**Problem.** In a model chain, an electron hops between neighbouring sites a distance $a$ apart. The site energies $v_j$ average to zero and repeat every six sites. If they were all zero, a wave with wave number $k$ would have the single energy $E_0(k)$. With them switched on, the wave is shared among six levels of energy $E$, and $w$ is the fraction found in each. The calculated levels are shown for two waves. Estimate the root-mean-square site energy, $v_\text{rms}$.

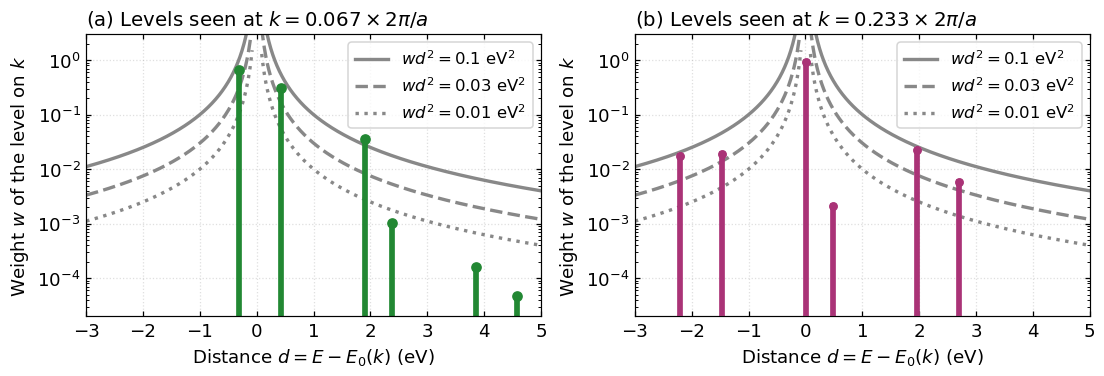

**Step 1: Find a sum that gives the site energies.** Hopping alone accounts for $E_0(k)$, so any departure from it comes from the site energies. The wave has equal probability on every site, so it samples all six $v_j$ equally. The mean square departure is therefore

$$\sum w\,d^2 = v_\text{rms}^2, \qquad d = E - E_0(k).$$

This is exact, however strongly the levels mix. The grey curves are lines of constant $w\,d^2$, so the position of a tip among them shows what that level adds to the sum.

**Step 2: Add up panel (b).** The tallest spike stands practically at $d=0$ and adds almost nothing. The small one near $d=0.5$ eV is also negligible, as its tip lies far below the dotted curve. Four spikes remain. Two end just below the solid curve: take 0.09 eV² each. The other two end a little above the dashed curve: take 0.04 eV² each.

$$v_\text{rms}^2 \approx 2(0.09) + 2(0.04) = 0.26\ \text{eV}^2$$

$$v_\text{rms} \approx \sqrt{0.26}\ \text{eV} \approx 0.5\ \text{eV}$$

**Step 3: Test the result on panel (a).** The chain is the same, so the sum must be the same. The two tallest spikes give about 0.06 eV² each, and the three furthest to the right about 0.01 eV² together. The remaining level, at $d \approx 1.9$ eV, must then supply

$$0.26 - 0.12 - 0.01 = 0.13\ \text{eV}^2,$$

which requires a weight of

$$w \approx \frac{0.13}{1.9^2} \approx 0.036.$$

Now read the height of that spike. Its tip should also stand above the solid curve, the only one in either panel that clearly does.

**Answer.** $v_\text{rms} \approx 0.5$ eV.

**What the sum teaches.** The wave in (b) stays almost whole, while the one in (a) is split mainly between two levels, yet the site energies disturb both by the same mean square amount. The difference lies in the partners on offer. In (a), the site energies couple the wave to another whose undisturbed energy is only about 0.24 eV away, so the two mix heavily. In (b), the coupled partners are about 2 eV away, so little weight moves, but it moves far. In a sum weighted by $d^2$, those few per cent count for nearly everything.

A run of the calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
